# Why a purer metal can care less about its surface

Shine a radio wave on a cold metal and the current flows in a thin skin. Electrons there keep hitting the surface. A mirror-smooth wall lets them keep the sideways drift that the field has given them; a rough one wipes it out. The rough wall therefore makes the metal harder to drive: a given current needs a stronger electric field at the surface.

How much stronger? The black curve gives the answer as a ratio, rough wall over smooth. It comes from solving the electrons' motion together with the wave's field, for electrons equally fast in every direction and a field that hardly changes between two collisions. The horizontal axis is the distance $\ell$ an electron travels between collisions, divided by a skin-layer scale $1/\kappa$ that depends on the metal's electron density and the frequency, but not on its purity. At a fixed frequency, a purer metal sits further right.

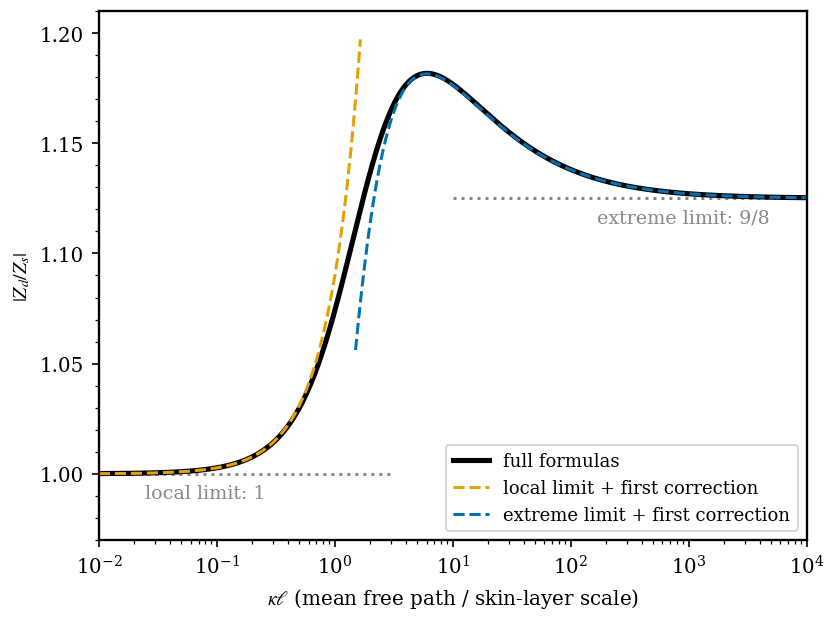

## Two flat ends

On the far left, collisions erase an electron's drift so often that only a very thin slice of metal notices the wall. The ratio is 1.

On the far right, electrons fly far, but most soon leave the skin. Only those skimming along the surface stay long enough to matter. Their share shrinks as $1/\kappa\ell$, while the drift each one gathers grows as $\ell$. The product stays fixed, so purity drops out for both walls, and their ratio settles at $9/8$.

## Why there must be a hump

The hump follows from the way the curve reaches that right-hand level. Rare collisions still raise the needed field slightly, for both walls. With the smooth wall, this correction comes mainly from field variations about as fine as the skin itself. With the rough wall, every length scale between the skin and the free path adds a similar share. The longer the free path, the more scales there are to add, so the rough wall's correction is larger by a factor that grows like $\ln(\kappa\ell)$.

The ratio must therefore come down to $9/8$ from above. A smooth curve that starts at 1 and ends this way has to climb past $9/8$ and turn back somewhere.

The slow descent carries the mark of those added scales. Read the black curve at $\kappa\ell=10$ and at $100$, and subtract the dotted level each time. The excess shrinks only about fourfold, where a plain $1/\kappa\ell$ law would demand tenfold.

The blue dashed curve, built from the right-hand limit and its first correction alone, even follows the black one over the summit. Find that summit on the horizontal axis: it marks the free path at which roughness matters most. Beyond it, cleaning up the inside of the metal makes the state of its surface less important.